# Crossover temperature for hydrogen tunnelling with surface friction

**At the statement of the result.** An adatom of mass $m$ crosses a barrier whose top, at $x=0$, has the form $V\simeq V_0-\tfrac12m\omega_b^2x^2$. With ohmic friction its classical equation of motion, without the random force, is $m\ddot x+mg\dot x+V'(x)=0$, so $g$ is the decay rate of the velocity of a free particle. Thermally activated hopping gives way to tunnelling near

$$T_c=\frac{\hbar\omega_r}{2\pi k_B},\qquad \omega_r=\sqrt{\omega_b^2+\frac{g^2}{4}}-\frac g2. \tag{1}$$

There are three premises. The hop is described by one coordinate. The substrate is a bath of harmonic oscillators in thermal equilibrium, coupled linearly to that coordinate. The imaginary-time action $S$ of the crossing is large compared with $\hbar$, so that its stationary paths set the exponent of the rate. Where the whole potential is needed, we take

$$V(x)=\frac{V_0}{2}(1+\cos qx),\qquad q=\frac{2\pi}{a},\qquad \omega_b=q\sqrt{\frac{V_0}{2m}}, \tag{2}$$

with hop length $a$. Its wells lie at zero energy, and their vibration frequency equals $\omega_b$.

## The origin of the formula

**How friction enters an equilibrium action.** Give bath oscillator $j$ the mass $m_j$ and the potential energy $\tfrac12m_j\omega_j^2(y_j-c_jx)^2$. Solving for $y_j(t)$ produces the friction force $-m\int^t\gamma(t-t')\dot x(t')\,dt'$. The kernel and its Laplace transform are

$$\gamma(t)=\sum_j\gamma_j\cos\omega_jt,\qquad \hat\gamma(z)=\sum_j\frac{\gamma_jz}{z^2+\omega_j^2},\qquad \gamma_j=\frac{m_jc_j^2\omega_j^2}{m}.$$

Ohmic friction is the continuum limit with $\hat\gamma=g$.

In imaginary time a path has period $\beta\hbar$, where $\beta=1/k_BT$. Write $x(\tau)=\sum_nx_ne^{i\nu_n\tau}$ with $\nu_n=2\pi n/\beta\hbar$. Minimising $\nu_n^2|y|^2+\omega_j^2|y-c_jx_n|^2$ over the bath amplitude $y$ leaves $c_j^2\omega_j^2\nu_n^2|x_n|^2/(\nu_n^2+\omega_j^2)$. The sum over $j$ rebuilds $\hat\gamma$:

$$\frac{S}{\beta\hbar}=\frac m2\sum_n\left[\nu_n^2+|\nu_n|\hat\gamma(|\nu_n|)\right]|x_n|^2+\langle V\rangle, \tag{3}$$

where angle brackets denote the average over one period.

**What changes at $T_c$.** The path that rests on the barrier top has $S/\hbar=\beta V_0$, the Arrhenius exponent. Its Fourier modes have stiffnesses $m\lambda_n$, with

$$\lambda_n=\nu_n^2+|\nu_n|\hat\gamma(|\nu_n|)-\omega_b^2.$$

The mode $n=0$ is the reaction coordinate, unstable at every temperature. Since $z\hat\gamma(z)$ increases with $z$, the next modes to soften on cooling are $n=\pm1$. We define $T_c$ by $\lambda_1=0$. Then $\nu_1$ equals the positive root $\omega_r$ of

$$z^2+z\hat\gamma(z)=\omega_b^2, \tag{4}$$

and $\hat\gamma=g$ gives (1). Inserting $x\propto e^{zt}$ in the linearised real-time equation also gives (4). Hence $\omega_r$ is the rate at which a classical trajectory departs from the top.

## Friction and mass

**What dimensions decide.** A parabola supplies no length, so $m$ cannot form a dimensionless group with $\hbar$, $\omega_b$ and $g$. One group remains, and the result must have the form

$$T_c=T_0f(\alpha),\qquad T_0=\frac{\hbar\omega_b}{2\pi k_B},\qquad \alpha=\frac{g}{2\omega_b}.$$

Equation (1) supplies $f=\sqrt{1+\alpha^2}-\alpha=e^{-\operatorname{arsinh}\alpha}$, which falls monotonically from 1 to 0. The height of the barrier enters through its curvature. For the potential (2), $T_0=(\hbar/k_Ba)\sqrt{V_0/2m}$.

**The two ends of the friction axis.** For $\alpha\ll1$ the binomial series gives $f=1-\alpha+\tfrac12\alpha^2+O(\alpha^4)$, so

$$T_c\simeq T_0-\frac{\hbar g}{4\pi k_B}+\frac{\hbar g^2}{16\pi k_B\omega_b}. \tag{5}$$

The leading shift is independent of the barrier. It amounts to 0.608 K for each ps⁻¹ of friction rate.

For $\alpha\gg1$, expanding $\alpha\sqrt{1+\alpha^{-2}}$ gives $f=1/(2\alpha)-1/(8\alpha^3)+O(\alpha^{-5})$, so

$$T_c\simeq\frac{\hbar\omega_b^2}{2\pi k_Bg}\left(1-\frac{\omega_b^2}{g^2}\right). \tag{6}$$

The leading term is what (4) gives without the inertial term $z^2$.

**Where the two ends meet.** The asymptotes $f=1$ and $f=1/(2\alpha)$ intersect at $g=\omega_b$, where $f=(\sqrt5-1)/2$. The crossover temperature is halved at $g=\tfrac32\omega_b$. The branch points of $f$ lie at $\alpha=\pm i$, so the first series converges for $\alpha<1$ and the second for $\alpha>1$, while $f$ itself is smooth at $\alpha=1$.

**What is held fixed between isotopes.** Take the potential and the bath to be the same for H and D. The curvature $\kappa=m\omega_b^2$ and the friction coefficient $\eta=mg$ are then fixed, and $\alpha=\eta/(2\sqrt{m\kappa})$. Define $s=-d\ln f/d\ln\alpha=\alpha/\sqrt{1+\alpha^2}$. Differentiating $\ln T_c=\ln T_0+\ln f$ gives

$$\frac{\partial\ln T_c}{\partial\ln m}=-\frac{1-s}{2},\qquad \frac{\partial\ln T_c}{\partial\ln\kappa}=\frac{1+s}{2},\qquad \frac{\partial\ln T_c}{\partial\ln\eta}=-s.$$

As $s$ runs from 0 to 1, the scaling passes from $\sqrt{\kappa/m}$ to $\kappa/\eta$. The ratio $T_c(\mathrm H)/T_c(\mathrm D)$ therefore falls from $\sqrt{m_\mathrm D/m_\mathrm H}$ towards 1 as the friction grows.

## Memory of the substrate

**Which friction is meant.** Equation (4) samples $\hat\gamma$ at $z=\omega_r$, whereas a steady drift samples it at $z=0$. To separate the two, take the Drude kernel

$$\gamma(t)=g\omega_De^{-\omega_Dt},\qquad \hat\gamma(z)=\frac{g\omega_D}{z+\omega_D}. \tag{7}$$

The memory rate $\omega_D$ adds a second group, $\omega_D/\omega_b$. Because $0<\hat\gamma<g$ for $z>0$, the crossover temperature lies between the ohmic value and $T_0$. Four limits follow from (4).

- **Fast bath.** For $\omega_D$ large compared with the ohmic root $z_0$, put $\hat\gamma\simeq g(1-z/\omega_D)$ and linearise about $z_0$. This gives $\omega_r\simeq z_0+gz_0^2/[\omega_D(2z_0+g)]$.
- **Weak friction.** To first order in $g$, $\omega_r\simeq\omega_b-\tfrac12\hat\gamma(\omega_b)$. The linear shift in (5) is multiplied by $\omega_D/(\omega_b+\omega_D)$, which is one half at $\omega_D=\omega_b$.
- **Strong friction.** For $g\to\infty$ at fixed $\omega_D$ the root is small, and (4) becomes $gz(1-z/\omega_D)\simeq\omega_b^2$. Thus $\omega_r\simeq(\omega_b^2/g)(1+\omega_b^2/g\omega_D)$, with a leading correction of opposite sign to that in (6).
- **Slow bath.** Let $\omega_D\to0$ at fixed $g\omega_D<\omega_b^2$. Then $z\hat\gamma\simeq g\omega_D(1-\omega_D/z)$, and $\omega_r\simeq z_1+g\omega_D^2/(2z_1^2)$ with $z_1=\sqrt{\omega_b^2-g\omega_D}$. To leading order the bath subtracts a spring constant $mg\omega_D$ from the barrier curvature.

**Where memory moves the friction crossover.** The spring cancels the curvature at $g\omega_D=\omega_b^2$. There (4) reduces to $z^2(z+\omega_D)=\omega_b^2\omega_D$, so $\omega_r\simeq(\omega_b^2\omega_D)^{1/3}$ for $\omega_D\ll\omega_b$. A slow bath therefore moves the boundary between weak and strong friction from $g\approx\omega_b$ to $g\approx\omega_b^2/\omega_D$.

## The temperature axis

**Far above $T_c$.** Return to ohmic friction and the potential (2). If the well stays in thermal equilibrium and the fluctuations are Gaussian, the rate over one barrier is given by the Wolynes formula

$$\Gamma=\frac{\omega_b}{2\pi}\,f\,Q\,e^{-\beta V_0},\qquad Q=\prod_{n=1}^\infty\frac{\nu_n^2+g\nu_n+\omega_b^2}{\nu_n^2+g\nu_n-\omega_b^2}.$$

The numerators belong to the well and the denominators to the barrier. The same $f$ thus reduces the classical rate and the crossover temperature.

The logarithm of each factor is $2\operatorname{artanh}[\omega_b^2/(\nu_n^2+g\nu_n)]$. Expanding for $\nu_1\gg\omega_b,g$ and summing over $n$ gives

$$\ln Q=\frac{\pi^2}{3}\left(\frac{T_0}{T}\right)^2-4\zeta(3)\,\alpha\left(\frac{T_0}{T}\right)^3+O(T^{-4}), \tag{8}$$

where $\zeta$ is the Riemann zeta function. The leading quantum correction contains no friction, and the well and the barrier each contribute half of it. At $g=0$ the product is $Q=\sinh(\pi T_0/T)/\sin(\pi T_0/T)$.

**Why no tunnelling path exists above $T_c$.** The condition $\lambda_1=0$ tests paths of small amplitude, so large amplitudes need a separate argument. Take any stationary path of (3) and let $v=dx/d\tau$. Differentiate its equation of motion with respect to $\tau$, multiply by $v$ and average:

$$m\sum_n\left[\nu_n^2+|\nu_n|\hat\gamma(|\nu_n|)\right]|v_n|^2+\langle V''v^2\rangle=0.$$

Suppose $V''\ge-m\omega_b^2$ everywhere, as holds for (2). Periodicity gives $v_0=0$, so the left side is at least $m\lambda_1\langle v^2\rangle$. Above $T_c$ we have $\lambda_1>0$, which forces $v=0$. Under this curvature condition every stationary path above $T_c$ is static.

**Just below $T_c$.** Add the quartic term $ux^4$ of a symmetric barrier and insert $x=A\cos\nu_1\tau$. This path drives a third harmonic of order $A^3$, which affects the action at order $A^6$. With $\langle\cos^4\nu_1\tau\rangle=\tfrac38$,

$$\frac{S}{\beta\hbar}=V_0+\frac{m\lambda_1}{4}A^2+\frac{3u}{8}A^4+O(A^6).$$

The nonzero stationary amplitude is $A^2=-m\lambda_1/3u$, at which $S/\beta\hbar=V_0-m^2\lambda_1^2/24u$. For $u>0$ the tunnelling path grows continuously below $T_c$. For $u<0$ it exists above $T_c$, so (1) does not then mark the first appearance of tunnelling paths.

The potential (2) has $u=m\omega_b^2q^2/24>0$. With $\epsilon=(T-T_c)/T_c$, linearisation gives $\lambda_1\simeq\omega_r(2\omega_r+g)\epsilon=(1+f^2)\omega_b^2\epsilon$. To second order in $\epsilon$,

$$\frac S\hbar\simeq\beta V_0-\left(\frac{\epsilon}{\epsilon_*}\right)^2\quad(\epsilon<0),\qquad \epsilon_*=\frac{1}{1+f^2}\sqrt{\frac{2k_BT_c}{V_0}}. \tag{9}$$

The action leaves the Arrhenius line with continuous value and slope.

**How near "near" is.** As $T$ falls to $T_c$, the first factor of $Q$ diverges as $2/[(1+f^2)\epsilon]$. At the thermal amplitude, defined by $\beta m\lambda_1A^2/4=1$, the quartic term contributes $\epsilon_*^2/4\epsilon^2$ to $S/\hbar$. The Gaussian premise thus requires $\epsilon\gg\epsilon_*$, and we take $\epsilon_*T_c$ as the half-width of the crossover. Without friction $\epsilon_*=\tfrac12\sqrt{\hbar\omega_b/\pi V_0}$, and for strong friction $\epsilon_*\propto g^{-1/2}$. The group $V_0/\hbar\omega_b$, absent from $T_c/T_0$, controls the sharpness.

**Far below $T_c$, without friction.** The stationary path is a pendulum oscillation in the inverted potential. If its turning points lie at $V=E$, its period is $\beta\hbar=(4/\omega_b)\,K(1-E/V_0)$, where $K$ is the complete elliptic integral of the first kind as a function of its parameter. For $E\ll V_0$, $K\simeq\ln(4\sqrt{V_0/E})$, so $E\simeq16V_0e^{-\pi T_0/T}$.

At $T=0$ the action of the closed path is $2\int_{-a/2}^{a/2}\sqrt{2mV}\,dx=8V_0/\omega_b$. Integrating the Hamilton–Jacobi relation $dS/d(\beta\hbar)=E$ from that limit gives

$$\frac S\hbar\simeq\frac{8V_0}{\hbar\omega_b}\left(1-4e^{-\pi T_0/T}\right).$$

The plateau $8V_0/\hbar\omega_b$ meets the Arrhenius line $\beta V_0$ at $T=\pi T_0/4$. The intersection of the two asymptotes therefore lies below the temperature at which tunnelling paths appear.

## Numbers for a model of H on Pt(111)

**The inputs.** Use (2) with an assumed barrier of 100 meV and an assumed hop length of 0.16 nm. The masses are 1.008 amu for H and 2.014 amu for D. The friction rates for H take the assumed values 5, 30, 100 and 1000 ps⁻¹, and those for D follow at fixed $\eta$. The memory rate is assumed to be the Debye frequency $k_B\Theta_D/\hbar$, with the compiled value $\Theta_D$ = 240 K for Pt (listed by Wikipedia). All results below belong to this model.

**The scales.** For H, $\hbar\omega_b$ = 56.5 meV, $\omega_b$ = 85.9 ps⁻¹ and $T_0$ = 104.4 K. For D, $T_0$ = 73.9 K. The Arrhenius exponent of H at $T_0$ is 11.1. Its frictionless plateau is 14.1, and the two asymptotes meet at 82.0 K. The memory rate is $\omega_D$ = 31.4 ps⁻¹.

The ohmic columns follow from (1), and the last column from (4) with the kernel (7).

| Assumed $g$ (ps⁻¹) | $\alpha$ for H | Ohmic $T_c$, H (K) | Ohmic $T_c$, D (K) | Ratio H/D | Drude $T_c$, H (K) |
|---|---|---|---|---|---|
| 5 | 0.0291 | 101.4 | 72.4 | 1.402 | 103.6 |
| 30 | 0.175 | 87.8 | 65.3 | 1.344 | 99.5 |
| 100 | 0.582 | 60.1 | 49.5 | 1.214 | 87.6 |
| 1000 | 5.82 | 8.91 | 8.84 | 1.007 | 11.54 |

**Reading the table.** For H, the weak-friction form (5) gives 101.4 K in the first row, and the strong-friction form (6) gives 8.91 K in the last. Memory multiplies the linear friction shift by 0.268 and raises the friction scale from $\omega_b$ to $\omega_b^2/\omega_D$ = 235 ps⁻¹.

Compared with H under ohmic friction, D at the same $\eta$ has a lower $T_c$ and H with Drude memory a higher one, as the plot against the friction rate of H shows for $V_0$ = 100 meV, $a$ = 0.16 nm and $\omega_D$ = 31.4 ps⁻¹. The ohmic curves start near their frictionless values, 104.4 K for H and 73.9 K for D, and merge into one line proportional to $1/g$ for $g\gg\omega_b$, where the mass drops out. Memory moves the bend of the H curve from about $\omega_b$ to about $\omega_b^2/\omega_D$, beyond which the Drude curve approaches the same line.

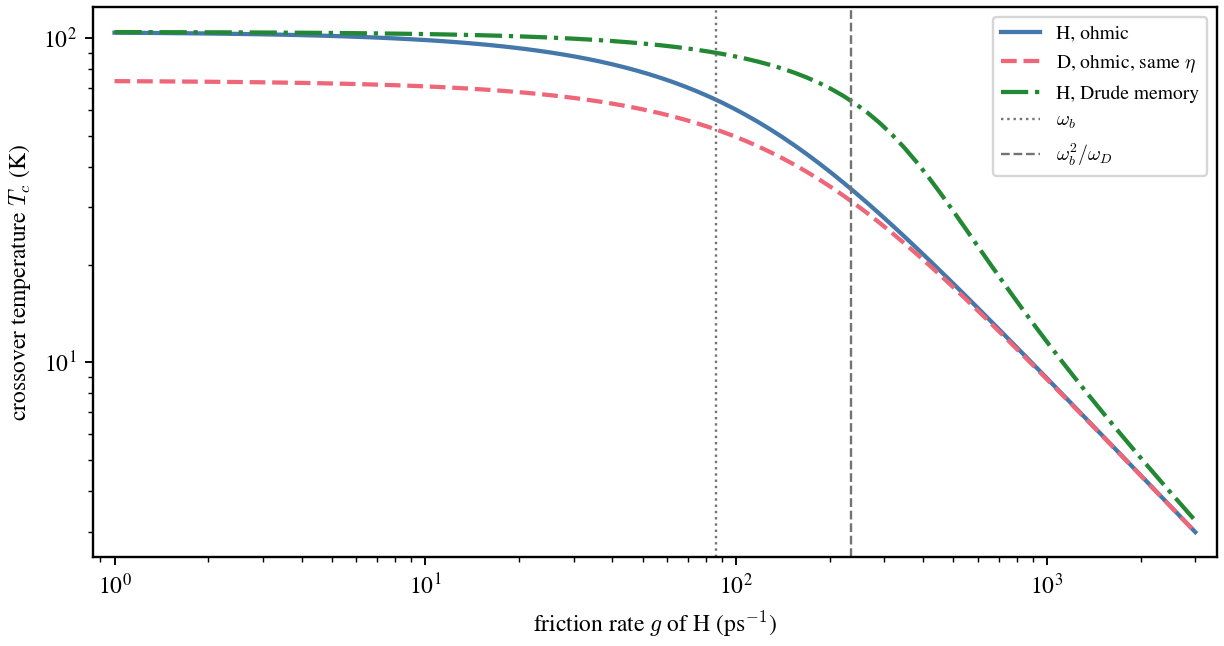

For H in the first row at 300 K, the two terms of (8) give $\ln Q\simeq$ 0.3987 − 0.0059, so $Q\simeq$ 1.48. In the same row ohmic friction lowers the crossover by 3.0 K, while (9) gives $\epsilon_*$ = 0.22 and a half-width of 22 K. At this friction the shift of $T_c$ is smaller than the half-width of the crossover itself.